Coulomb energy of two exponential clouds: limits and scaling

Take two rigid unit clouds, ρ_a = a³ exp(−ar)/(8π) and likewise ρ_b, with centres R apart in a uniform medium of relative permittivity ε. With one electron in each, the repulsion is KJ, where K = e²/(4πε₀ε) and

J = ∬ ρ_a(r₁) ρ_b(r₂)/|r₁ − r₂ − R| d³r₁ d³r₂.

J is an inverse length, so J/a depends on two numbers, x = aR and t = a/b.

Closed form

The Fourier transform of ρ_a is f_a², with f_a = a²/(a² + k²). Hence

J = (2/π) ∫₀^∞ f_a² f_b² sin(kR)/(kR) dk.

For a ≠ b, put A = b²/(b² − a²) and B = 1 − A. Then f_a f_b = Af_a + Bf_b, and applying this twice gives

f_a² f_b² = A²(f_a² + 2·B·f_a) + B²(f_b² + 2·A·f_b).

The integral turns f_a into [1 − exp(−aR)]/R and f_a² into the cloud's potential, V_a = [1 − (1 + x/2)exp(−x)]/R. Therefore

RJ = 1 − A²(1 + 2·B + aR/2)exp(−aR) − B²(1 + 2·A + bR/2)exp(−bR).

As b → a the poles cancel:

RJ = 1 − (1 + 11x/16 + 3x²/16 + x³/48)exp(−x).

Small and large separation

Expanding the exponentials gives

J = J(0) − a³b³R²/[12(a + b)³] + O(R⁴),

J(0) = ab(a² + 3ab + b²)/[2(a + b)³].

Equal exponents give J/a = 5/16 − x²/96 + x⁴/1920 + …, so the force vanishes linearly as the centres merge.

At large R, J approaches the point-charge value 1/R. For equal exponents the fractional deficit is

1 − RJ = (x³/48)exp(−x)[1 + 9/x + O(1/x²)].

For a < b the diffuse cloud's exp(−aR) term dominates, the other decaying relative to it over the length 1/(b − a).

For equal exponents the asymptotes 5a/16 and 1/R cross at x = 16/5, where J is 0.763 times either. The deficit falls to 1% at x = 7.97.

Small and large size ratio

For t → 0 at fixed x > 0, A = 1 + t² + … and B = −t² + …, so

J = V_a − at² exp(−x) + O(t⁴).

The compact cloud acts as a point probe, with a quadratic size correction. At coincident centres, J(0) = (a/2)(1 − 2t² + 5t³ + …). Exchanging a and b covers large t. The limits a/2 and b/2 cross at t = 1, where J(0) is 5/8 of either.

How far apart must the clouds be to repel as point charges? The plot shows J/a against x at fixed a for t → 0, 1/2, 1 and 2: the more diffuse the second cloud, the lower the plateau at small x and the later the curve joins the point-charge value 1/x. For equal exponents J rounds off the corner where its two asymptotes cross, at x = 16/5, and comes within 1% of the point-charge value at x = 7.97.

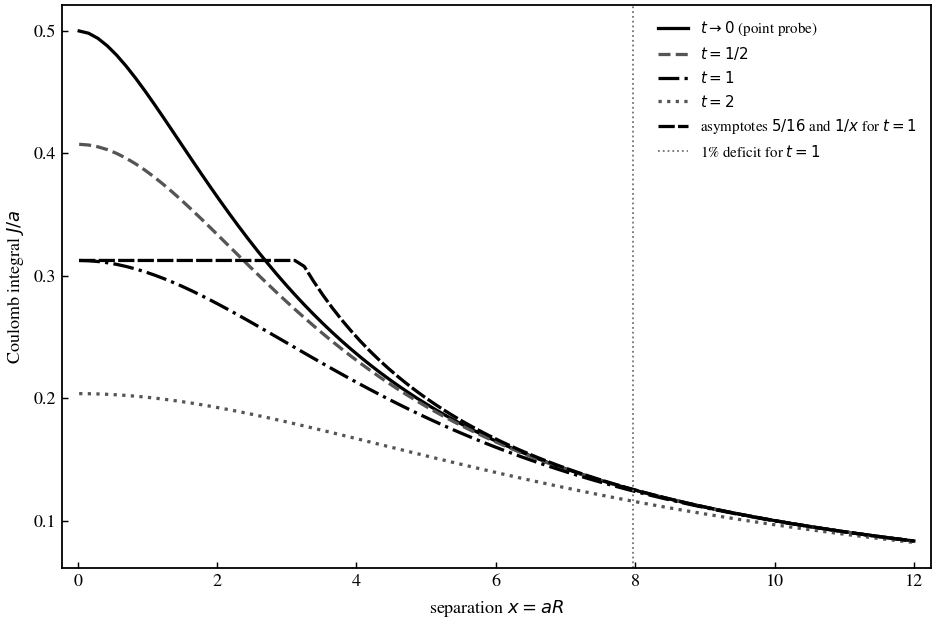

Two-electron atom and double donor

Bind two nonrelativistic electrons, of isotropic mass m in free-electron units, to a fixed charge Ze. The natural length and energy are ℓ = a₀ε/m and E* = K/ℓ = E_h m/ε², with a₀ the Bohr radius and E_h the hartree.

Put both electrons, as a spin singlet, in the orbital exp(−ζr/ℓ). Then a = b = 2ζ/ℓ and KJ(0) = (5ζ/8)E*. Adding kinetic energy and central attraction gives

E/E* = ζ² − 2Zζ + 5ζ/8.

The unscreened orbital, ζ = Z, has repulsion (5Z/8)E*, a fraction 5/(8Z) of the noninteracting binding energy Z²E*. Minimising instead gives, for Z > 5/16, ζ = Z − 5/16 and

E/E* = −Z² + 5Z/8 − 25/256.

Orbital relaxation thus adds a Z-independent term. This energy lies below the one-electron value −Z²/2 when Z exceeds 5/(16 − 8√2) = 1.07, so this trial function does not bind H⁻.

The table compares Li⁺ (m = ε = 1) with a model semiconductor double donor having assumed m = 0.3 and ε = 12. Its distances refer to two rigid ζ = Z clouds pulled apart.

Quantity | Li⁺ | Model donor
Z | 3 | 2
Repulsion at ζ = Z (eV) | 51.0 | 0.0709
Fraction 5/(8Z) | 0.208 | 0.3125
Minimised energy (eV) | −197 | −0.161
Crossover distance (nm) | 0.0282 | 1.69
Distance for 1% deficit (nm) | 0.0703 | 4.22

The repulsion scales as Zm/ε² and both distances as ε/(Zm).